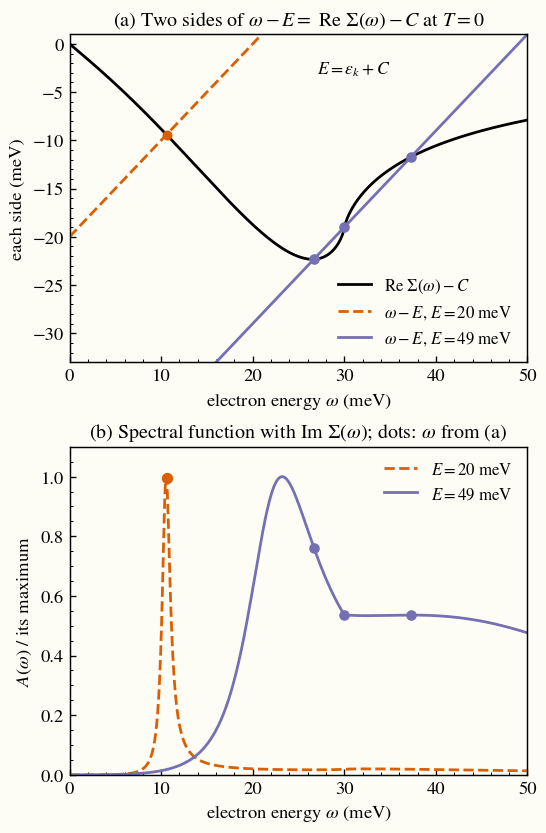

An electron in a model metal at zero temperature can lose energy by emitting phonons, whose energies end at 30 meV. Its spectral function is

$$A(\omega)=\frac{1}{\pi}\,\frac{\Gamma}{\Delta^2+\Gamma^2}.$$

Here $\omega$ is measured from the chemical potential, and $\Delta$ is the vertical distance in (a) between a straight line and the black curve. The damping is $\Gamma=-\mathrm{Im}\,\Sigma$, where the self-energy $\Sigma$ is calculated to lowest order in the electron-phonon coupling. $E$ is the band energy $\varepsilon_k$ plus a constant shift $C$.

Panel (a) locates the three blue crossings; panel (b) adds the height of $A$ at each. **Going from the left blue dot to the middle one, then to the right one, what does $\Gamma$ do?**

**A.** It falls by about 30%, then stays the same.

**B.** It rises by about 40%, then stays the same.

**C.** It rises, then falls, following the steepness of the black curve.

**D.** It is the same at all three, since all three solve the same equation.

**Answer: B.** At a crossing $\Delta=0$, which leaves $A=1/(\pi\Gamma)$. The dot heights in (b) therefore give relative dampings, read upside down: the ratio of the left height to the middle one is about 1.4. From 30 meV upwards the electron can already emit every phonon in the model, so more energy opens no new decay channel.

**Why the others fail**

- **A** takes height as proportional to $\Gamma$. At a crossing, stronger damping means a lower $A$.
- **C** uses the slope of the black curve, which affects how fast $\Delta$ grows beside a crossing. At the dot itself, $\Delta$ is zero whatever the slope.
- **D** overlooks that the equation in (a) contains only the real part of $\Sigma$. It fixes where $\Delta$ vanishes and leaves $\Gamma$ free to differ.

The same $\Gamma$ explains where the blue maximum sits relative to the left dot: towards lower energy, weaker damping raises $A$ before the growing $\Delta$ pulls it down.